\section*{Dry sticking length of round pillars with elastic line contact}

\subsection*{1. Setting and result}

Two parallel oxide nanopillars with a hydrophobic coating stand upright on a rigid base. Each is a round elastic rod of radius $r$, length $L$, Young modulus $E$ and Poisson ratio $\nu$. The gap between their facing surfaces is $d$. After drying the pillars may remain zipped: bent towards each other over $0<z<s$, and straight and in side contact over $s<z<L$.

Premises and conventions:
\begin{itemize}
\item No liquid is left, so the energy has no capillary term.
\item $G$ is the work of adhesion per unit contact area. For two like surfaces of surface energy $\gamma$ it is $G=2\gamma$ when their contact leaves no interface energy.
\item The coating enters through $G$ alone. Its thickness and stiffness are left out.
\item Bending follows small-slope Euler--Bernoulli theory, with $r\ll s$.
\item The side contact is a plane-strain strip of half-width $b\ll r$ between linear elastic, frictionless bodies.
\item Energy localised at the contact front $z=s$ is set to zero.
\item The separated, straight pillars have energy zero.
\end{itemize}

\textbf{General statement.} The side contact has the adhesion energy per length
\begin{equation}
Y=\frac32\,G\left[\frac{16(1-\nu^2)Gr^2}{\pi E}\right]^{1/3},
\label{eq:Y}
\end{equation}
counted positive for binding. A zipped pair persists only if $L>s_*$, where
\begin{equation}
s_*^4=\frac{9\pi E r^4d^2}{4Y}.
\label{eq:s}
\end{equation}

Both formulas follow from a model with one pressure mode for the contact and two basis functions for the bending of each pillar.

\subsection*{2. One mode for the contact}

A straight section of a pillar has $u''''=0$ and so carries no distributed transverse force. The side contact therefore has zero net load per length.

Let $x$ be the coordinate across the contact strip, $|x|<b$, and write $x=b\cos\theta$ with $0<\theta<\pi$. Near the contact line, two undeformed cylinders of radius $r$ are separated by $x^2/(2r)+x^2/(2r)=x^2/r$. Let $w(x)$ be the sum of the two inward surface displacements and $\delta$ the approach of the pillar axes beyond first touch. Closed contact requires
\begin{equation}
w(x)=\delta-\frac{x^2}{r}
=\delta-\frac{b^2}{2r}-\frac{b^2}{2r}\cos2\theta .
\label{eq:conf}
\end{equation}

With pressure $p$ positive in compression and zero net load, the half-plane solution is
\begin{equation}
w(x)=-\frac{2}{\pi E_*}\int_{-b}^{b}p(\xi)\ln\frac{|x-\xi|}{b}\,d\xi,
\qquad E_*=\frac{E}{2(1-\nu^2)} .
\label{eq:half}
\end{equation}
Take the single mode
\begin{equation}
p=q\,\frac{\cos2\varphi}{\sin\varphi},\qquad \xi=b\cos\varphi .
\end{equation}
Its load is $qb\int_0^\pi\cos2\varphi\,d\varphi=0$. The integral
\begin{equation}
\int_0^\pi\cos2\varphi\,\ln|\cos\theta-\cos\varphi|\,d\varphi=-\frac{\pi}{2}\cos2\theta
\label{eq:kernel}
\end{equation}
turns \eqref{eq:half} into $w=(qb/E_*)\cos2\theta$. Comparison with \eqref{eq:conf} gives
\begin{equation}
q=-\frac{E_*b}{2r},\qquad \delta=\frac{b^2}{2r}.
\label{eq:q}
\end{equation}
The strip is compressed at its centre and pulled at its edges.

The elastic energy per length is
\begin{equation}
\frac12\int_{-b}^{b}pw\,dx
=\frac{q^2b^2}{2E_*}\int_0^\pi\cos^22\theta\,d\theta
=\frac{\pi E\,b^4}{32(1-\nu^2)r^2}.
\end{equation}
Adhesion acts over the whole strip $|x|<b$, so the full contact energy per length is
\begin{equation}
e(b)=\frac{\pi E\,b^4}{32(1-\nu^2)r^2}-2Gb .
\label{eq:e}
\end{equation}
The condition $e'(b)=0$ yields
\begin{equation}
b_*^3=\frac{16(1-\nu^2)Gr^2}{\pi E}.
\label{eq:b}
\end{equation}
At this width the elastic term equals $Gb_*/2$. Hence $e(b_*)=-\frac32Gb_*=-Y$, which is \eqref{eq:Y}. Elastic energy takes back one quarter of the surface energy gain $2Gb_*$.

\subsection*{3. Two functions for the bending}

Each pillar moves by $d/2$. The approach $\delta$ is left out of this travel here and restored in Section 6. With $\zeta=z/s$, the functions $\zeta^2$ and $\zeta^3$ both satisfy the clamped conditions at the base. Set
\begin{equation}
u=\alpha\zeta^2+\beta\zeta^3 .
\end{equation}
At the front the pillar joins its straight, upright upper part, so $u(s)=d/2$ and $u'(s)=0$:
\begin{equation}
\alpha+\beta=\frac d2,\qquad 2\alpha+3\beta=0
\quad\Longrightarrow\quad \alpha=\frac{3}{2}\,d,\quad \beta=-d .
\end{equation}
A round section has the second moment $I=\pi r^4/4$. The bending energy of the pair is
\begin{equation}
U_{\rm b}=2\cdot\frac{EI}{2}\int_0^s(u'')^2dz
=\frac{EI}{s^3}\left(4\alpha^2+12\alpha\beta+12\beta^2\right)
=\frac{3EId^2}{s^3}=\frac{3\pi}{4}\,\frac{Er^4d^2}{s^3}.
\label{eq:bend}
\end{equation}

\subsection*{4. Closed solution}

The model energy has two variables, the front position $s$ and the half-width $b$:
\begin{equation}
U(s,b)=\frac{3\pi}{4}\,\frac{Er^4d^2}{s^3}+(L-s)\,e(b),\qquad 0<s<L .
\label{eq:U}
\end{equation}
Stationarity in $b$ gives $b=b_*$ and $e=-Y$. Stationarity in $s$ then reads
\begin{equation}
\frac{\partial U}{\partial s}=-\frac{9\pi}{4}\,\frac{Er^4d^2}{s^4}+Y=0,
\end{equation}
which is \eqref{eq:s}. At this point the mixed derivative $-e'(b_*)$ vanishes, while
\begin{equation}
\frac{\partial^2U}{\partial s^2}=\frac{9\pi Er^4d^2}{s_*^5}>0,\qquad
\frac{\partial^2U}{\partial b^2}=(L-s_*)\,e''(b_*)>0 .
\end{equation}
The stationary point is a local minimum, and it lies on the pillar if $L>s_*$. For $L\le s_*$, $\partial U/\partial s<0$ at $b=b_*$ for every $s<L$: the front runs to the top and the pair unzips.

The same condition can be read at the front. There $u''(s)=-3d/s^2$, so the bending energy per length of the pair just below the front is $EI\,u''(s)^2=9EId^2/s^4$. At $s=s_*$ it equals $Y$.

The bending energy at the minimum is $Ys_*/3$, so
\begin{equation}
U_*=Y\left(\frac{4}{3}\,s_*-L\right).
\label{eq:min}
\end{equation}
Two thresholds follow:
\begin{itemize}
\item $s_*<L<\frac{4}{3}\,s_*$: the zipped pair is a local minimum, but its energy is above that of separated pillars.
\item $L>\frac{4}{3}\,s_*$: the zipped pair has lower energy than separated pillars.
\end{itemize}
The sticking length $s_*$ marks persistence of a pair that drying has already closed. It does not mark equal energy.

\subsection*{5. Comparison with the general statement}

The general problem admits any contact pressure and any deflection. The extra freedom changes nothing, for two reasons.

\textbf{Pressure.} Write $p\sin\varphi=\sum_{n\ge0}q_n\cos n\varphi$. The expansion
\begin{equation}
\ln|\cos\theta-\cos\varphi|=-\ln2-\sum_{n\ge1}\frac2n\cos n\theta\cos n\varphi
\end{equation}
shows that mode $n\ge1$ produces the displacement $(2bq_n/nE_*)\cos n\theta$. Zero load sets $q_0=0$. Condition \eqref{eq:conf} contains no cosine term except $\cos2\theta$, so $q_n=0$ for every other $n\ge1$. The one-mode pressure is the full solution.

\textbf{Deflection.} Add to the cubic $u$ any smooth $v$ with $v=v'=0$ at $z=0$ and $z=s$. Two integrations by parts give
\begin{equation}
\int_0^su''v''\,dz=\left[u''v'-u'''v\right]_0^s+\int_0^su''''v\,dz=0 .
\end{equation}
The energy of one pillar therefore rises by $\frac{EI}{2}\int_0^s(v'')^2dz\ge0$. The two-function deflection is the full minimum.

The model thus reproduces \eqref{eq:Y} and \eqref{eq:s} without remainder, under the premises of Section 1.

\subsection*{6. Numbers}

Take a model oxide pillar with assumed modulus $E=$ 70 GPa, assumed Poisson ratio $\nu=$ 0.17 and, for the coated surfaces, assumed work of adhesion $G=$ 0.04 J/m$^2$. The geometry is $r=$ 15 nm and $d=$ 20 nm. All results below belong to this model.

The first column of values comes from numerical roots of the derivatives of the model energy, the second from the general formulas.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model minimum & General formula\\
\hline
$b_*$ (nm) & 0.8599 & 0.8599\\
$Y$ (eV/nm) & 0.3220 & 0.3220\\
$s_*$ (nm) & 663.8 & 663.8\\
\hline
\end{tabular}
\end{center}

The ratios used in the premises are $b_*/r=$ 0.057 and $r/s_*=$ 0.023. The largest slope of a pillar, at $z=s_*/2$, is $\frac{3}{4}\,d/s_*=$ 0.023.

The approach of the axes from \eqref{eq:q} is $\delta=$ 0.025 nm. Restoring it replaces $d$ by $d+\delta$ in \eqref{eq:s}, which lengthens $s_*$ by 0.062 percent.

Three pillar lengths show the three cases. The second threshold is $\frac{4}{3}\,s_*=$ 885 nm.

\begin{center}
\begin{tabular}{lll}
\hline
$L$ (nm) & Zipped pair & $U_*$ (eV)\\
\hline
600 & does not persist & no minimum\\
800 & persists, above separated state & 27.4\\
1000 & persists, below separated state & −37.0\\
\hline
\end{tabular}
\end{center}

\subsection*{7. Consequence for preventing collapse}

Inserting \eqref{eq:Y} into \eqref{eq:s} gives the explicit length
\begin{equation}
s_*=\left[\frac32\left(\frac{\pi^4}{16}\right)^{1/3}
\frac{E^{4/3}\,r^{10/3}\,d^2}{(1-\nu^2)^{1/3}\,G^{4/3}}\right]^{1/4}
\propto E^{1/3}\,r^{5/6}\,d^{1/2}\,G^{-1/3}.
\label{eq:explicit}
\end{equation}
The work of adhesion acts twice: through the energy per area and through the contact width. A coating that lowers $G$ by a factor of 8, with all else fixed, doubles the sticking length.

For a prescribed length $L$, setting $s_*=L$ gives the largest work of adhesion at which a closed pair still unzips:
\begin{equation}
G_{\rm c}=G\left(\frac{s_*(G)}{L}\right)^3 .
\end{equation}
For the model pillars with $L=$ 800 nm this is $G_{\rm c}=$ 0.0229 J/m$^2$. The assumed $G$ is larger, in agreement with the persistent pair in the table. A coating with $G\le G_{\rm c}$ removes the zipped minimum for this length, radius and gap.

The plot below shows the two threshold lengths $s_*$ and $\frac{4}{3}\,s_*$ against the work of adhesion, with $E=$ 70 GPa, $\nu=$ 0.17, $r=$ 15 nm and $d=$ 20 nm held fixed; the points are the three model pillars at $G=$ 0.04 J/m$^2$. On or below the lower curve a closed pair unzips, between the curves it persists with an energy above that of separated pillars, and above the upper curve the zipped pair has the lower energy. The horizontal line at $L=$ 800 nm meets the lower curve at $G_{\rm c}$.

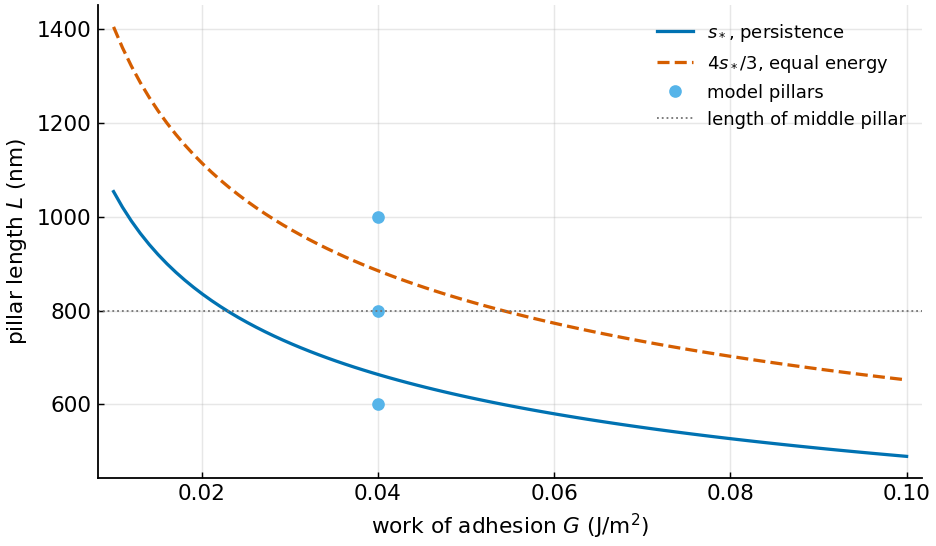

